Pull-in travel with a stretching-stiffened spring

A voltage-driven plate on a linear spring loses stability after one third of its gap. A bridge whose supports stretch as they bend has an additional cubic restoring force, and this force moves the pull-in point outward. The derivation below finds the new pull-in point, proves that it lies between 1/3 and 3/5 of the gap, and applies the result to an aluminium bridge with low residual stress.

1. Premises and conventions

The moving electrode is a rigid, flat plate of area A. It faces a fixed electrode across a vacuum gap g. The plate moves by translation along its normal. The displacement x is counted from the rest position at zero voltage and is positive towards the fixed electrode, so the remaining gap is g − x, with 0 ≤ x < g.

The premises are:

(a) The field between the electrodes is uniform and fringing is left out, so the capacitance is C(x) = ε0 A/(g − x).
(b) An ideal source holds the voltage V constant during any motion.
(c) The supports pull the plate back with the force f(x) = k x + k3 x³, with k > 0 and k3 > 0.
(d) No other static force acts on the plate.

An equilibrium is called stable if it is a strict local minimum of the potential energy of the plate, the springs and the source together.

2. Energy and equilibrium

The springs store k x²/2 + k3 x⁴/4. The capacitor stores C V²/2. When C grows by dC at constant V, the source delivers the charge V dC and loses the energy V² dC. The capacitor and the source together therefore contribute C V²/2 − C V² = −C V²/2, up to a constant. The total is

U(x) = k x²/2 + k3 x⁴/4 − ε0 A V²/[2(g − x)].

Its derivative is

dU/dx = k x + k3 x³ − ε0 A V²/[2(g − x)²].

The last term is the electrostatic attraction. Setting the derivative to zero and solving for V² gives the voltage that holds the plate in equilibrium at x:

V² = Φ(x), where Φ(x) = 2(g − x)² (k x + k3 x³)/(ε0 A).

With this function the derivative of the energy takes a compact form at any voltage:

dU/dx = ε0 A [Φ(x) − V²]/[2(g − x)²].

The net force on the plate is −dU/dx. It points towards the fixed electrode wherever Φ(x) < V², and away from it wherever Φ(x) > V².

3. The pull-in condition

Differentiate Φ with the product rule:

dΦ/dx = [2/(ε0 A)] [(g − x)² f′(x) − 2(g − x) f(x)]
= [2(g − x)/(ε0 A)] P(x),

where P(x) = (g − x) f′(x) − 2 f(x). Insert f = k x + k3 x³ and f′ = k + 3 k3 x²:

P(x) = k g − k x + 3 k3 g x² − 3 k3 x³ − 2 k x − 2 k3 x³
= k(g − 3x) + k3 x²(3g − 5x).

The same polynomial decides stability. The second derivative of the energy is

d²U/dx² = f′(x) − ε0 A V²/(g − x)³.

At an equilibrium, ε0 A V² = 2(g − x)² f(x), so the last term equals 2 f(x)/(g − x), and

d²U/dx² = f′(x) − 2 f(x)/(g − x) = P(x)/(g − x).

Since g − x > 0, an equilibrium with P > 0 is stable and one with P < 0 is unstable. The zero of P is the candidate for pull-in:

k(g − 3x) + k3 x²(3g − 5x) = 0.

It remains to show that this equation has one root in the gap, and to locate it.

4. One root, between g/3 and 3g/5

Measure the displacement in units of the gap and the stiffening by one pure number:

u = x/g, κ = k3 g²/k.

Then P = k g p(u), with

p(u) = (1 − 3u) + κ u²(3 − 5u).

For 0 ≤ u ≤ 1/3 the first term is positive or zero and the second is positive or zero. They do not vanish together, since the first is zero at u = 1/3 alone and the second is positive there. So p > 0 on this range.

For 3/5 ≤ u < 1 the first term is negative and the second is negative or zero. So p < 0 on this range.

Any root therefore lies strictly between 1/3 and 3/5. On that interval 3 − 5u > 0, and p can be written as

p(u) = u²(3 − 5u) [κ − K(u)], K(u) = (3u − 1)/[u²(3 − 5u)].

The function K is positive there. Its relative slope is

K′/K = 3/(3u − 1) − 2/u + 5/(3 − 5u)
= (2 − 3u)/[u(3u − 1)] + 5/(3 − 5u).

Both terms are positive for 1/3 < u < 3/5, so K rises strictly. It tends to 0 as u → 1/3, because its numerator vanishes, and it grows without bound as u → 3/5, because its denominator vanishes. Hence K takes each positive value κ once. The equation p(u) = 0 has one root uP, fixed by

K(uP) = κ.

For u < uP, p is positive; for u > uP, p is negative. Two consequences follow from the monotonic rise of K:

• The pull-in travel xP = uP g satisfies g/3 < xP < 3g/5 for every finite κ > 0.
• The travel grows with κ. It tends to g/3 as κ → 0 and to 3g/5 as κ → ∞.

The pull-in travel flattens at both ends of the curve, close to 1/3 of the gap for weak stiffening and close to 3/5 for strong stiffening. Plotted is the root uP = xP/g against κ, the only parameter it depends on, with κ on a logarithmic axis. The horizontal lines mark the two bounds.

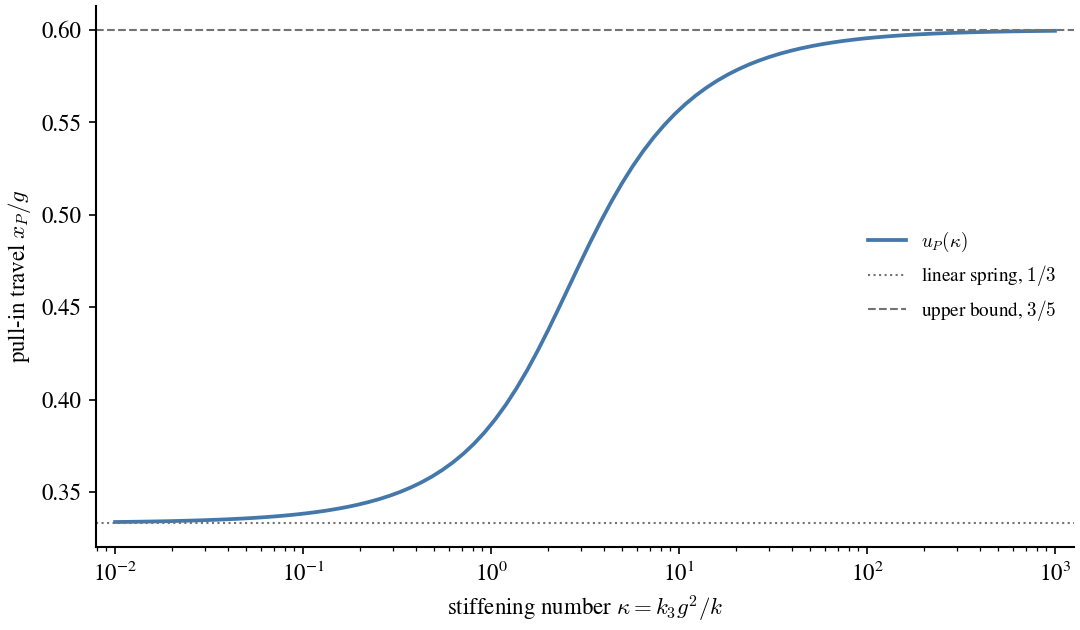

5. What happens as the voltage rises

The function Φ is zero at x = 0, rises up to xP, and falls to zero as x → g. Its maximum is the square of the pull-in voltage, VP² = Φ(xP).

For 0 < V < VP, the equation Φ(x) = V² has two solutions. One lies below xP, where P > 0, and is stable. The other lies above xP, where P < 0, and is unstable. As V rises slowly from zero, the plate follows the stable solution from x = 0 towards xP.

At V = VP the two solutions merge. The net force then points towards the fixed electrode on both sides of xP, so xP itself is not an energy minimum. For V > VP, Φ(x) − V² is negative throughout the gap, and the plate has no equilibrium before contact.

The stable positions therefore fill the range 0 ≤ x < xP. The bounds g/3 and 3g/5 apply to the end of this range.

6. The pull-in voltage

In scaled form the equilibrium voltage obeys

V² = [2 k g³/(ε0 A)] (1 − u)² u (1 + κ u²).

At pull-in, κ u² = (3u − 1)/(3 − 5u), hence

1 + κ u² = (3 − 5u + 3u − 1)/(3 − 5u) = 2(1 − u)/(3 − 5u).

Substitution removes κ:

VP² = [4 k g³/(ε0 A)] uP (1 − uP)³/(3 − 5uP).

For a linear spring with the same k, set uP = 1/3. This gives Vlin² = 8 k g³/(27 ε0 A). The ratio is

VP/Vlin = √{27 uP (1 − uP)³/[2(3 − 5uP)]}.

The ratio exceeds 1 for κ > 0: at each u between 0 and 1, the factor 1 + κu² raises the equilibrium voltage, so it raises the maximum too. The longer travel is bought with a higher voltage at fixed k, g and A.

7. Spring constants of the bridge

The bridge consists of the rigid plate and two equal flexures on opposite sides. Each flexure has length L, width w and thickness t. One end is clamped to an anchor, and the other joins the plate. The plate does not tilt, so the slope of each flexure is zero at both ends. The plate stays centred by symmetry, so the in-plane displacement is zero at both ends too.

The further premises are small slopes, linear elasticity, uniaxial stress in the flexures with Young's modulus E along their length, and a uniform residual tensile stress σ0 ≥ 0 in the released, flat flexures. The deflection is restricted to the shape that end displacement produces in a beam without axial force. That shape satisfies y⁗ = 0 and the four end conditions. With s the distance from the anchor,

y(s) = x [3(s/L)² − 2(s/L)³].

Bending. The second moment of area is I = w t³/12. One flexure stores

(E I/2) ∫ y″² ds = (E I/2)(12 x²/L³) = E w t³ x²/(2L³),

where the integral runs from 0 to L.

Stretching. The strain of the midline, counted from the flat state, is the derivative of the in-plane displacement plus y′²/2. With no distributed axial load, the axial force and hence this strain are uniform. Averaging over L removes the in-plane displacement, since it vanishes at both ends:

e = [1/(2L)] ∫ y′² ds = 3x²/(5L²).

The energy of stretching per volume is σ0 e + E e²/2. One flexure has the volume w t L and stores

w t L [3σ0 x²/(5L²) + 9E x⁴/(50L⁴)].

Add the bending and stretching energies, double the sum for two flexures, and compare with k x²/2 + k3 x⁴/4:

k = 2E w t³/L³ + 12σ0 w t/(5L),
k3 = 36E w t/(25L³).

The first part of k comes from bending and the second from residual tension. The stiffening number is

κ = (18/25)(g/t)²/(1 + r), r = 6σ0 L²/(5E t²).

Here r is the ratio of the tension part of k to its bending part. Residual tension raises k but leaves k3 unchanged. It therefore lowers κ and shortens the stable travel.

At σ0 = 0 the modulus, width and length cancel, and κ = (18/25)(g/t)². The relation K(uP) = κ then gives the gap-to-thickness ratio for a wanted travel, g/t = (5/3)√[K(uP)/2]:

xP/g | κ needed | g/t at σ0 = 0 | VP/Vlin
2/5 | 1.25 | 1.32 | 1.08
9/20 | 2.30 | 1.79 | 1.16
1/2 | 4 | 2.36 | 1.30
11/20 | 8.60 | 3.46 | 1.65

8. Young's modulus from the elastic constants

Take the flexures as single-crystal aluminium with length, width and thickness along the cube axes. Under uniaxial stress σ along the length, let e1 be the strain along the length and e2 the equal strains across it. For a cubic crystal,

σ = C11 e1 + 2C12 e2,
0 = C12 e1 + (C11 + C12) e2.

The second line gives e2 = −C12 e1/(C11 + C12). Inserted into the first, it gives

E = σ/e1 = C11 − 2C12²/(C11 + C12)
= (C11 − C12)(C11 + 2C12)/(C11 + C12).

9. Numerical illustration: an aluminium bridge with low residual stress

The compiled room-temperature values listed by D. N. Blaschke are C11 = 106.75 GPa and C12 = 60.41 GPa. They give E = 63.1 GPa along the flexures.

The model bridge has these given dimensions:

• flexure length L = 100 µm
• flexure width w = 4 µm
• flexure thickness t = 1 µm
• gap g = 2 µm
• square plate with side 100 µm

The residual tensile stress is assumed to be σ0 = 1 MPa. The results below belong to this model.

Step 1: stiffness. The bending part of k is 0.505 N/m and the tension part is 0.0960 N/m. Their ratio is r = 0.190. The tension part is smaller than the bending part, which is the sense of "low residual stress" here. The sum is k = 0.601 N/m.

Step 2: stiffening number. The cubic constant is k3 = 3.63 × 10¹¹ N/m³, so κ = k3 g²/k = 2.42.

Step 3: pull-in travel. The root of (1 − 3u) + κu²(3 − 5u) = 0 between 1/3 and 3/5 is uP = 0.4545. Hence

xP = 0.909 µm.

A linear spring would give g/3 = 0.667 µm. The upper bound 3g/5 is 1.20 µm.

Step 4: pull-in voltage. The formula of section 6 gives

VP = 4.69 V.

A linear spring with the same k would give Vlin = 4.01 V. At pull-in the spring force and the electrostatic force are both 819 nN, which confirms the balance.

Step 5: a bias below pull-in. At a given bias of 4 V, the equation Φ(x) = V² has the two solutions

x = 0.430 µm and x = 1.36 µm.

The net stiffness d²U/dx² = k p(u)/(1 − u) is 0.436 N/m at the first and −2.80 N/m at the second. The first is positive and the second negative, so the plate rests stably at the first position.

Step 6: effect of the residual stress. With σ0 = 0 and the same dimensions, κ rises to 2.88 and the pull-in travel to 0.942 µm. The assumed tension thus shortens the stable travel by 32.5 nm.

The largest slope of a flexure occurs at its middle and equals 3x/(2L). At pull-in it is 0.0136, and its square is below 1/1000, in line with the premise of small slopes.

For this bridge the stable range is 0 ≤ x < 0.909 µm, or 45.5 % of the gap.